Valley circular dichroism near K: margin comments on the linear off-diagonal element

The statement under comment: in a two-band massive Dirac model the interband absorption at wave vector k, measured from the valley centre, has the degree of circular polarisation

ρ₀ = τ · 2c/(1 + c²), c = D/√(D² + 4a²t²k²).

Here τ = +1 at K and τ = −1 at −K, D is the gap, a the lattice constant and t the hopping energy. The polarisation is complete at K, where c = 1. It weakens as k grows, because c falls and dρ₀/dc = 2(1 − c²)/(1 + c²)² is positive for τ = +1. The comments follow one assumption: that the element coupling the two bands is linear in k.

Comment 1. What is being compared

Write v = at and z = kx + i ky = k e^{iφ}, with z̄ its conjugate. At K the Hamiltonian has the rows (D/2, g) and (g*, −D/2), with g = v z̄. Light enters through the minimal substitution in this Hamiltonian, so the amplitudes for lifting an electron from the lower state |−⟩ to the upper state |+⟩ are

M± = ⟨+| (∂H/∂kx ± i ∂H/∂ky) |−⟩.

The sign + belongs to light with polarisation vector (x + i y)/√2 and time factor e^{−iωt}, travelling along +z. The degree of polarisation is

ρ = (|M₊|² − |M₋|²)/(|M₊|² + |M₋|²).

The pairs are taken as independent, with one spin orientation, a filled lower band and an empty upper band.

Comment 2. The step from eigenvectors to 2c/(1 + c²)

Let g = |g| e^{−iψ}, let E = √(D² + 4|g|²) be the pair energy, and let c = D/E = cos θ. The eigenvectors are

|+⟩ = (cos θ/2, e^{iψ} sin θ/2),
|−⟩ = (−e^{−iψ} sin θ/2, cos θ/2).

For g = v z̄, the combination with + leaves only the upper right entry, equal to 2v. The combination with − leaves only the lower left entry, also 2v. Therefore

|M₊| = 2v cos²(θ/2) = v(1 + c),
|M₋| = 2v sin²(θ/2) = v(1 − c).

The difference of the squares is 4v²c and their sum is 2v²(1 + c²), which gives ρ₀ for τ = +1.

A shorter variable helps below. Let q = (1 − c)/(1 + c) = (E − D)/(E + D). It is the ratio |M₋|/|M₊| of the linear model, and ρ₀ = (1 − q²)/(1 + q²).

Comment 3. Where the assumption enters

It enters twice: in the energy, through |g|, and in the light coupling, through the derivatives of g. The second place is the sensitive one. Linearity makes one entry of each circular operator vanish, so M₋ arises solely from the mixing of the two basis states.

Now let g have a second-order part. A rotation by 2π/3 multiplies z̄ by e^{−2πi/3}, and threefold symmetry requires every term of g to acquire this same factor. Of the three quadratic monomials, z² acquires e^{4πi/3} = e^{−2πi/3}, z z̄ acquires 1, and z̄² acquires e^{−4πi/3}. Symmetry therefore admits z² alone:

g = v z̄ + κ z².

The phase of κ can be removed by turning the x axis and redefining the phase of one basis state, so κ is taken real and positive. The diagonal elements stay at ±D/2. This isolates the one assumption being dropped.

The other valley follows from time reversal, H₋(k) = H₊(−k)*. It gives ρ at −K as minus the value of ρ at K for the opposite wave vector. The rest is written for K.

Comment 4. The amplitudes with the quadratic term

Define w = κk/v and χ = φ + 2ψ. Differentiating g and g* fills the entries that were empty:

M₊ = v(1 + c) [1 − 2wq e^{−iχ}],
M₋ = v(1 + c) e^{−2iψ} [2w e^{iχ} − q].

Taking squares gives

ρ = (1 − q²)(1 − 4w²) / [(1 + q²)(1 + 4w²) − 8qw cos χ].

No expansion in κ has been made in this expression. The quantities q and χ are those of the full g.

Comment 5. The first correction, and what is held fixed

At fixed pair energy, q is fixed. To first order in κ, ψ may be replaced by φ, and the correction is

δρ = 8wq(1 − q²)/(1 + q²)² · cos 3φ = ρ₀ · 4w cos 3φ · (1 − c²)/(1 + c²).

At fixed k the pair energy also moves. From |g|² = v²k²(1 + 2w cos 3φ + w²) one finds δc = −c(1 − c²) w cos 3φ. Multiplying by dρ₀/dc and adding the previous term gives

δρ at fixed k = ρ₀ · w cos 3φ · (1 − c²)(3 + c²)/(1 + c²).

The two corrections answer different questions. A given pair energy calls for the first.

Comment 6. Small κ is a weaker condition than it looks

The factor |2w e^{iχ} − q|² in |M₋|² equals q² − 4wq cos χ + 4w², and the linear correction omits the last term. Dropping 4w² beside q² requires 2w to be small compared with q, and not merely with 1. Near K this condition fails for any nonzero κ, because q ≈ v²k²/D² is quadratic in k while w is linear.

The approach to complete polarisation therefore changes its power:

linear g: 1 − ρ₀ ≈ 2(vk/D)⁴,
with κ: 1 − ρ ≈ 8(κk/v)².

At K itself both deficits vanish. The cure is to correct the amplitude M₋ and square it afterwards, as the expression in comment 4 does.

Comment 7. Numbers for a MoS₂ monolayer model

Take a pair energy 0.3 eV above the gap. The model uses an assumed gap D = 1.7 eV, an assumed hopping t = 1.1 eV and an assumed coefficient κ = 1.0 eV Å². The lattice constant a = 3.16 Å is the compiled value for bulk 2H-MoS₂ at 300 K (arXiv:1605.07067), and the monolayer is assumed to share it. The results below belong to this model.

In the linear model the pair energy fixes the radius k₀ = √(E² − D²)/(2v) = 1.52 nm⁻¹. Then c = 0.850, q = 0.0811, and ρ₀ = 0.9869. The deficit from complete polarisation is 0.0131.

With ε = κk₀/v = 0.0436, the linear correction of comment 5 has the amplitude 0.0277. Added to ρ₀ at cos 3φ = 1, it gives 1.015. This exceeds 1, which no degree of polarisation can do. The cause is the one named in comment 6: 2ε/q = 1.08, so the neglected square 4ε² is larger than the square q² that is kept.

The full expression repairs this. On the rays cos 3φ = ±1 one has χ = 3φ, and the contour |g| = vk₀ lies at

k = 2k₀/[1 + √(1 ± 4ε)].

The resulting deficits 1 − ρ are:

linear g, every direction: 0.0131
with κ, cos 3φ = +1: 1.38 × 10⁻⁵
with κ, cos 3φ = −1: 0.0569

In the first direction the quadratic term opposes the mixing amplitude −q. In the second it adds to it.

The pair energy above the gap is varied in the plot of ρ at K, with D = 1.7 eV, t = 1.1 eV, κ = 1.0 eV Å² and a = 3.16 Å held fixed. On the ray cos 3φ = +1 the first-order result rises above 1 as soon as the pair energy exceeds the gap, whereas the full expression stays close to 1 without exceeding it. On the ray cos 3φ = −1 the full expression falls below the linear model, and the separation grows with pair energy.

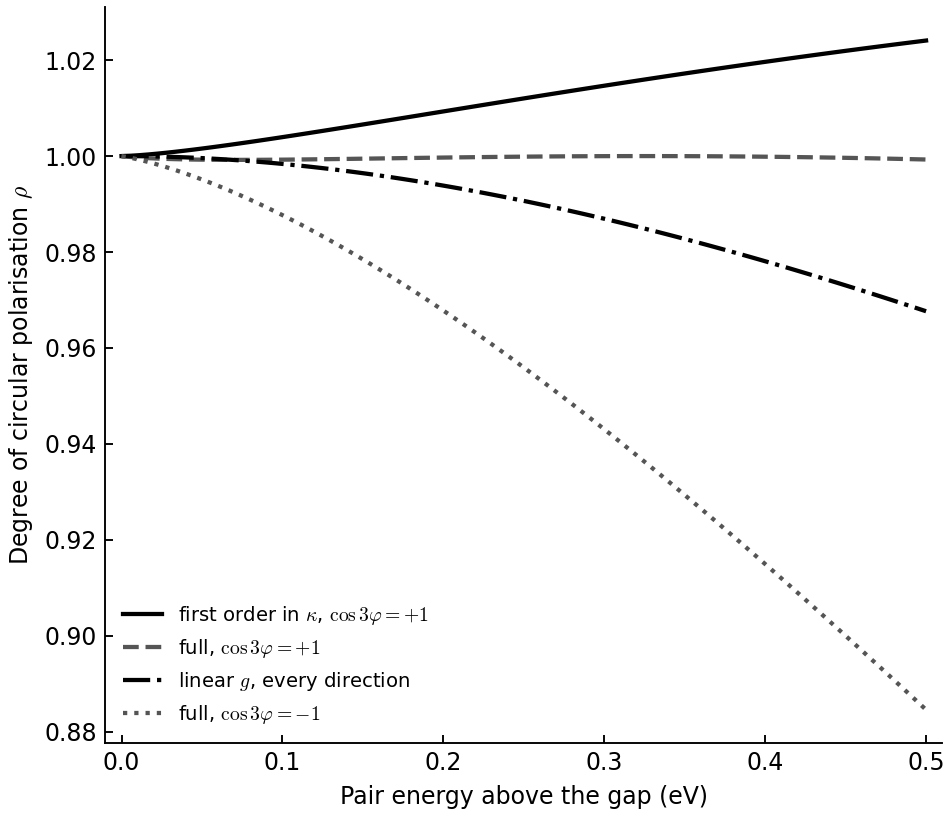

Comment 8. Complete polarisation away from K

The opposition can be perfect. On the rays cos 3φ = 1, M₋ vanishes where 2w = q. Insert this into vk(1 + w) = |g|, with |g| = D√q/(1 − q). The condition becomes

√q (1 + q/2)(1 − q) = 2κD/v².

For the assumed parameters, the smaller positive root lies at a pair energy 0.325 eV above the gap. There M₊ is nonzero, since 1 − 2wq = 1 − q² > 0. Hence ρ = 1 at three points around K, related by the threefold rotation. The statement that polarisation weakens away from K holds for linear g; with κ it fails along these rays.

Comment 9. What remains after all directions are summed

Light of fixed photon energy creates pairs on the whole contour. Its polarisation response is the ratio of two sums over that contour, one of |M₊|² − |M₋|² and one of |M₊|² + |M₋|².

The first sum does not depend on κ. By comment 4 the difference equals 4c(v² − 4κ²k²), and v² − 4κ²k² is the magnitude of the Jacobian of the map from k to g. The sum over k therefore becomes 4c times an integral over the plane of g, in which the pair energy depends on |g| alone. This requires the map to be one-to-one, which holds for 2w < 1: two points of that disc with equal g would need v|z₁ − z₂| = κ|z₁ + z₂||z₁ − z₂|, while κ|z₁ + z₂| < v. The contour of comment 7 lies inside this disc.

For the second sum, use the same variables, so that all angles ψ carry equal weight. The averages needed are those of (1 + 4w²)/(1 − 4w²) and of w cos χ/(1 − 4w²). To the required order,

w = ε(1 − ε cos 3ψ), φ = ψ + ε sin 3ψ.

The first average is 1 + 8ε². In the second, w cos χ becomes ε(1 − ε cos 3ψ)(cos 3ψ − ε sin² 3ψ), whose mean is −ε²/2 − ε²/2 = −ε². Hence, through order ε² in the denominator,

ρ̄ = (1 − q²)/[(1 + q²)(1 + 8ε²) + 8qε²].

The term linear in κ has cancelled between directions, and the quadratic term lowers the polarisation. In the model the deficit 1 − ρ̄ is 0.0290, against 0.0131 for linear g. Numerical integration along the full contour gives 0.0293.

Relative to ρ₀ the loss is 1.6 per cent. Relative to the deficit it is meant to correct, it is large: the deficit grows by a factor 2.2. Dropping the linear assumption thus changes the summed polarisation slightly in this model, but more than doubles its distance from completeness.